# Series-resistance runaway at reset onset: what changes the time?

A selected model Cu–SiO₂ cell sits at the far end of a crosspoint wire. During reset its resistance $R$ grows. The wire resistance $R_s$ and the cell form a voltage divider, so a growing $R$ draws more of the applied voltage onto the cell, and this speeds up the growth. The question is how the runaway time responds when one condition is changed.

## The model and its conventions

All voltages are positive magnitudes in the reset polarity. The source steps to a constant voltage $V$ at $t=0$. Wire capacitance, driver resistance and currents through other cells are set to zero, and $R_s$ stays constant. The cell obeys

$$\frac{dR}{dt}=c\,e^{V_d/V_0},\qquad V_d=\frac{VR}{R+R_s}.$$

The starting case has these values:

- Source voltage $V$ = 1 V.
- Assumed initial cell resistance $R_0$ = 1000 Ω.
- Assumed voltage scale $V_0$ = 0.05 V and assumed rate prefactor $c$ = 100 Ω/s.
- 200 wire segments in series, each with an assumed resistance of 2 Ω, so $R_s$ = 400 Ω.

The times below are therefore results of this model cell.

## Build the runaway time

**Predict:** if $R$ rises slightly above $R_0$, how does $V_d$ change?

Differentiating the divider at $R_0$ gives

$$\left.\frac{dV_d}{dR}\right|_{R_0}=\frac{VR_s}{(R_0+R_s)^2}>0.$$

Keep this tangent in place of the full divider, and let $r_0=c\,e^{V_{d0}/V_0}$ be the initial rate, with $V_{d0}=VR_0/(R_0+R_s)$. Then

$$\frac{dR}{dt}=r_0\,e^{\lambda(R-R_0)},\qquad \lambda=\frac{VR_s}{V_0(R_0+R_s)^2}.$$

Separating variables and integrating from $R_0$ gives

$$1-e^{-\lambda(R-R_0)}=\lambda r_0t,\qquad R=R_0-\frac{1}{\lambda}\ln(1-\lambda r_0t).$$

The logarithm diverges at

$$\boxed{t^*=\frac{1}{\lambda r_0}=\frac{V_0(R_0+R_s)^2}{cVR_s}\,\exp\!\left[-\frac{VR_0}{V_0(R_0+R_s)}\right]}$$

For the starting case, $1/\lambda$ = 245 Ω and $t^*$ = 1.53 µs.

**Predict:** at fixed $V$ and $R_0$, which $R_s$ makes $\lambda$ largest?

The derivative $d\lambda/dR_s$ is proportional to $(R_0-R_s)/(R_0+R_s)^3$. It changes from positive to negative at $R_s=R_0$, where $\lambda$ has its maximum $V/(4V_0R_0)$. This is a statement about $\lambda$. The time also contains $r_0$, which depends on $R_s$ through $V_{d0}$. The changes below show what that difference does.

## Change 1: raise the source voltage

Raise $V$ from 1 V to 1.05 V and keep everything else.

**Predict the sign and the size.**

*Reasoning.* Both $\lambda$ and $r_0$ increase, so $t^*$ falls. For a small change,

$$\frac{d\ln t^*}{d\ln V}=-\left(1+\frac{V_{d0}}{V_0}\right).$$

The 1 comes from $\lambda$ and the second term from $r_0$. The bracket equals 15.3, so a small fractional increase in $V$ is multiplied by this number in $\ln t^*$.

*Calculation.* For the finite step from $V$ to $V'$,

$$\frac{t^{*\prime}}{t^*}=\frac{V}{V'}\exp\!\left[-\frac{(V'-V)R_0}{V_0(R_0+R_s)}\right].$$

The factor is 0.466, and the new time is 0.714 µs.

## Change 2: lengthen the wire at fixed source voltage

Put the cell behind 400 segments instead of 200. The series resistance becomes 800 Ω, closer to $R_0$ from below.

**Predict:** $\lambda$ moves towards its maximum. Does the runaway come sooner?

*Reasoning.* No. The longer wire takes voltage from the cell at the start. $V_{d0}$ falls by 3.17 times $V_0$, and $r_0$ falls by the exponential of that number. The gain in $\lambda$ is limited by its maximum to at most a factor

$$\frac{(R_0+R_s)^2}{4R_0R_s},$$

which is 1.23 for the starting wire. Dividing the loss in $r_0$ by this largest gain shows that $t^*$ must grow by at least a factor 19.5.

*Calculation.* $\lambda$ is multiplied by 1.21 and $r_0$ by 0.0418. Hence $t^*$ is multiplied by 19.8, to 30.3 µs.

The competition is contained in

$$\frac{d\ln t^*}{d\ln R_s}=\frac{(V/V_0)R_0R_s+R_s^2-R_0^2}{(R_0+R_s)^2}.$$

At $R_s=R_0$ this equals $V/(4V_0)$, which is positive. Where $\lambda$ peaks, the runaway time is still rising with wire length.

## Change 3: move to the other side of the peak

Now compare the starting cell with one behind 1250 segments, chosen so that the new series resistance is $R_s'=R_0^2/R_s$.

**Predict:** what happens to $\lambda$, and what happens to $t^*$?

*Reasoning.* Write $x=R_s/R_0$. Then $\lambda$ is proportional to $x/(1+x)^2$, which is unchanged when $x$ is replaced by $1/x$. The two cells have the same $\lambda$. The whole effect on $t^*$ comes from the initial rate, and the longer wire gives the lower rate.

*Calculation.* The initial cell voltages are $V/(1+x)$ and $Vx/(1+x)$, so

$$\frac{t^{*\prime}}{t^*}=\exp\!\left[\frac{V}{V_0}\,\frac{R_0-R_s}{R_0+R_s}\right].$$

This factor is 5280. Two cells with equal feedback coefficients can thus have very different runaway times.

## Change 4: lengthen the wire, but restore the initial cell voltage

Use the 400-segment wire again. This time set the source so that $V_{d0}$ keeps its starting value of 0.714 V. The required source voltage is

$$V=V_{d0}\,\frac{R_0+R_s}{R_0},$$

or 1.29 V.

**Predict:** does the sign found in change 2 survive?

*Reasoning.* It reverses. With $V_{d0}$ fixed, $r_0$ is fixed, and what remains is

$$\lambda=\frac{V_{d0}}{V_0R_0}\,\frac{R_s}{R_0+R_s}.$$

This grows with $R_s$ throughout, without a maximum at $R_s=R_0$. Doubling $R_s$ doubles the numerator and also enlarges the denominator, so $\lambda$ grows by less than a factor of 2. The new $t^*$ must lie between half the old value and the old value.

*Calculation.* The factor in $t^*$ is 0.643, giving 0.984 µs.

Changes 2 and 4 use the same wire. Their opposite signs come from what is held constant: the source voltage in one, the initial cell voltage in the other.

As the wire gets longer, the runaway time climbs steeply at fixed source voltage but falls at fixed initial cell voltage, and the two curves cross at the starting wire. The fixed-$V$ curve is still rising at $R_s=R_0$, where its $\lambda$ peaks. The curves show the tangent-model $t^*$ against the number of segments, for $V$ = 1 V and for $V_{d0}$ = 0.714 V, with $R_0$ = 1000 Ω, $V_0$ = 0.05 V, $c$ = 100 Ω/s and 2 Ω per segment held fixed.

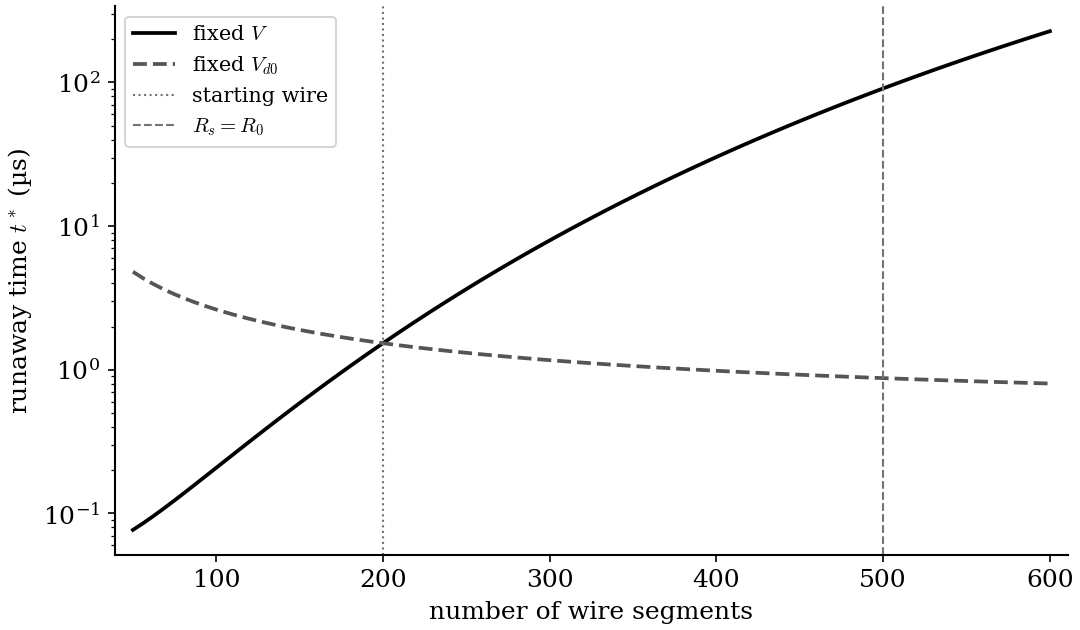

## Change 5: start from a higher cell resistance

Return to the starting wire and source. Raise $R_0$ from 1000 Ω to 1100 Ω.

**Predict:** $\lambda$ falls because its denominator grows, while $r_0$ rises because the cell takes more voltage. Which wins?

*Reasoning.* Define the initial wire drop in units of $V_0$:

$$s=\frac{V-V_{d0}}{V_0}=\lambda(R_0+R_s).$$

Differentiating $\ln t^*$ then gives

$$\frac{d\ln t^*}{dR_0}=\frac{2-s}{R_0+R_s}.$$

The starting case has $s$ = 5.71, which exceeds 2, so the rise in $r_0$ wins and $t^*$ falls. Using this slope for the whole step predicts a factor 0.767.

*Calculation.* The complete formula gives 0.784, or 1.20 µs.

## Test the predictions without the tangent

**Predict:** does the full divider let $R$ diverge at $t^*$?

It does not. Since $V_d<V$, the rate stays below $c\,e^{V/V_0}$, and $R$ is finite at every finite time. The divergence belongs to the tangent model, where $t^*$ sets the time scale of the onset.

The difference can be written exactly. With $d=R-R_0$,

$$\frac{V_d-V_{d0}}{V_0}=\frac{\lambda d}{1+d/(R_0+R_s)}.$$

The tangent keeps the numerator alone. It therefore overstates the rate for $d>0$ and reaches a given resistance too early. At $d=1/\lambda$ the true exponent is smaller than the tangent's by the fraction $1/(1+s)$, which is 0.149 in the starting case. The tangent describes the first e-fold of acceleration well when $s\gg1$.

For a comparison that needs no divergence, take the time to reach a common target $R_T$ = 1500 Ω:

$$t_T=\frac{1}{r_0}\int_0^{R_T-R_0}\exp\!\left[-\frac{\lambda d}{1+d/(R_0+R_s)}\right]\mathrm{d}d.$$

In the starting case $t_T$ = 1.50 µs. The table gives each new time divided by its starting value.

| Change | Factor in $\lambda$ | Factor in $r_0$ | Factor in $t^*$ | Factor in $t_T$ |
|---|---:|---:|---:|---:|
| 1. Higher source voltage | 1.05 | 2.04 | 0.466 | 0.474 |
| 2. Longer wire, fixed $V$ | 1.21 | 0.0418 | 19.8 | 20.5 |
| 3. Mirror point beyond the peak | 1 | 1.89 × 10⁻⁴ | 5280 | 4930 |
| 4. Longer wire, fixed $V_{d0}$ | 1.56 | 1 | 0.643 | 0.700 |
| 5. Higher $R_0$ | 0.871 | 1.46 | 0.784 | 0.655 |

**Explain the signs in the last column before reading on.**

- **Change 1:** a higher $V$ raises $V_d$ at every $R$, so the target is reached sooner.
- **Changes 2 and 3:** a larger $R_s$ at fixed $V$ lowers $V_d$ at every $R$, so the target is reached later.
- **Change 4:** the cell voltage is $V_{d0}(R/R_0)(R_0+R_s)/(R+R_s)$. For $R>R_0$ it increases with $R_s$, so the target is reached sooner.
- **Change 5:** the rate depends on $R$ and not separately on time. A higher start omits the first stretch of the same trajectory, so the target is reached sooner.

The last argument holds for any $s$, whereas the slope of $t^*$ with $R_0$ changes sign at $s=2$. Below that value, $t^*$ and the time to a common target respond in opposite directions to a small increase in $R_0$, because each $t^*$ extrapolates a different tangent.

To predict a response, first state what is held fixed. Then follow $V_{d0}$ into the initial rate $r_0$, follow the divider slope into $\lambda$, and multiply the two factors. The inverse of their product is the factor in $t^*$.